## How the dark-field signal of a shallow pit responds to change

A Mo/Be mask blank is inspected at $\lambda$ = 11.3 nm. The detector rejects the specular beam and collects the light scattered into an annulus $s_1<s<s_2$, where $s$ is the sine of the scattering angle. Does the signal of a pit rise or fall, and by how much, when the pit becomes deeper or wider, the wavelength grows, or an edge of the annulus moves?

### The signal

Coherent light of irradiance $I_0$ arrives from vacuum at normal incidence. We model the multilayer as a mirror whose reflection coefficient, of squared modulus $R$, is independent of angle, and whose layers all sink by $h\,e^{-r^2/w^2}$ at distance $r$ from the centre of the pit. The pit volume is $V=\pi w^2h$. The field is scalar and paraxial, $s_2^2\ll1$.

With time dependence $e^{-i\omega t}$, the extra round trip multiplies the reflected field by $e^{i\phi}$, where

$$\phi=\phi_0e^{-r^2/w^2},\qquad \phi_0=\frac{4\pi h}{\lambda}.$$

We take $|\phi_0|\ll1$ and keep the field to first order, $1+i\phi$. The first term is the specular beam. The second has the Fourier transform

$$i\int\phi\,e^{-2\pi i\,\mathbf f\cdot\mathbf r}\,d^2r=i\phi_0\pi w^2e^{-\pi^2w^2f^2}.$$

Spatial frequency $f$ leaves at $s=\lambda f$. By Parseval's theorem the collected power is $RI_0$ times the squared modulus integrated over the annulus, with $d^2f=2\pi s\,ds/\lambda^2$:

$$P=\frac{16\pi^2RI_0V^2}{\lambda^4}\int_{s_1}^{s_2}e^{-u}\,2\pi s\,ds,\qquad u=\frac{2\pi^2w^2s^2}{\lambda^2}.\tag{1}$$

Writing $a$ and $b$ for the values of $u$ at $s_1$ and $s_2$ gives

$$P=RI_0\,\phi_0^2\,\frac{\pi w^2}{2}\,F,\qquad F=e^{-a}-e^{-b}.\tag{2}$$

Here $F$ is the fraction of the scattered power that is collected.

### Prediction by reasoning

Define the response exponent of a parameter $x$ as $S_x=\partial\ln P/\partial\ln x$. We hold $I_0$ and $R$ fixed, so a change of wavelength implies a mirror retuned to the same reflectance.

**Depth.** The depth scales the scattered amplitude without changing its angular pattern, so $S_h=2$. Reversing the sign of $h$ changes nothing: a bump of the same shape gives the same power.

**Width.** Two effects compete. A wider pit has more volume, which raises the forward intensity as $w^4$. It also scatters into a narrower cone, which withdraws light behind the central stop. Differentiating Eq. (1), with $u\propto w^2$, gives

$$S_w=4-2\bar u,\qquad \bar u=\frac1F\int_a^b u\,e^{-u}\,du=a+1-\frac{b-a}{e^{b-a}-1}.$$

Both $a$ and $b-a$ grow as $(w/\lambda)^2$, and the last fraction decreases as $b-a$ grows. Hence $\bar u$ rises monotonically from zero without bound. The signal therefore has a single maximum, at the width $w_*$ where $\bar u=2$. Widening brightens a pit narrower than $w_*$ and dims a wider one.

**Width at fixed volume.** If the pit becomes shallower as it spreads, the prefactor in Eq. (1) is constant. The exponent is then $-2\bar u$, negative at every width.

**Wavelength.** At fixed depth, Eq. (2) contains $w$ and $\lambda$ through their ratio alone, so $S_\lambda=-S_w$. A longer wavelength weakens the phase step but opens the cone, and for $w>w_*$ the second effect wins.

**Aperture.** Enlarging the stop removes light, and enlarging the outer edge adds light:

$$S_{s_1}=-\frac{2a\,e^{-a}}{F}<0,\qquad S_{s_2}=\frac{2b\,e^{-b}}{F}>0.$$

### Calculation

Take $s_1$ = 0.1, $s_2$ = 0.2 and $I_0$ = 1 W/cm². For the model we assume $R$ = 0.7 and $h$ = 0.2 nm, so that $\phi_0$ = 0.222 rad. The condition $\bar u=2$ gives $w_*$ = 26.9 nm. We compare two pits with assumed widths on either side of it:

- The narrow pit, $w$ = 10 nm, has $\bar u$ = 0.369, $F$ = 0.318 and $P$ = 1.73 × 10⁻¹⁴ W.
- The wide pit, $w$ = 40 nm, has $\bar u$ = 3.47, $F$ = 0.0842 and $P$ = 7.33 × 10⁻¹⁴ W.

Each parameter in turn is multiplied by $k$ = 1.1. The exponent predicts a relative change $k^S-1$, and the calculated change follows from evaluating Eq. (2) again.

| Pit | Parameter raised | $S$ | Predicted (%) | Calculated (%) |
|---|---|---|---|---|
| Either | $h$ | 2 | 21 | 21 |
| Narrow | $w$ | 3.26 | 36.5 | 35.6 |
| Narrow | $w$ at fixed $V$ | −0.737 | −6.79 | −7.41 |
| Narrow | $\lambda$ | −3.26 | −26.7 | −27.2 |
| Narrow | $s_1$ | −0.833 | −7.63 | −8.61 |
| Narrow | $s_2$ | 2.10 | 22.1 | 20.6 |
| Wide | $w$ | −2.94 | −24.4 | −28.0 |
| Wide | $w$ at fixed $V$ | −6.94 | −48.4 | −50.8 |
| Wide | $\lambda$ | 2.94 | 32.3 | 26.8 |
| Wide | $s_1$ | −4.95 | −37.6 | −40.5 |
| Wide | $s_2$ | 0.0119 | 0.113 | 0.0524 |

Every predicted sign is confirmed. In the width and wavelength rows the prediction lies above the calculated change: since $\bar u$ increases with $w/\lambda$, $\ln P$ is concave in $\ln w$ and in $\ln\lambda$, and it lies below its tangent.

The two pits respond oppositely to wavelength. Moving to 13.5 nm multiplies the signal of the narrow pit by 0.549 and that of the wide pit by 1.46. They also call for different changes of aperture. The narrow pit responds more strongly to the outer edge than to the stop. The wide pit gains less than a tenth of a percent from the larger outer edge, because a fraction 0.916 of its scattered power falls behind the stop and most of the rest is already collected. Its signal is raised by shrinking the stop.

The width $w$ is varied in the figure, which shows the power of Eq. (2) at both wavelengths for $h$ = 0.2 nm, with $R$, $I_0$ and the annulus unchanged. On the logarithmic axes the slope is $S_w$, which is close to 4 for the narrowest pits and, at $\lambda$ = 11.3 nm, passes through zero at $w_*$ = 26.9 nm. Moving to 13.5 nm shifts the whole curve to widths larger by a factor 1.19 without changing its height, so the narrow pit on the rising side dims and the wide pit on the falling side brightens.

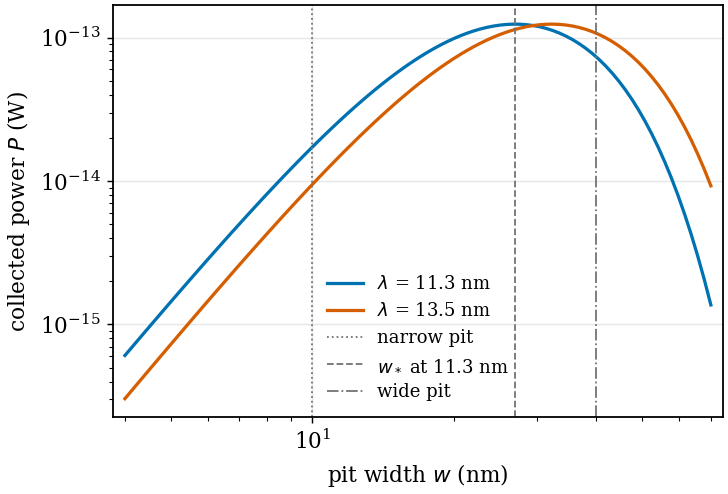

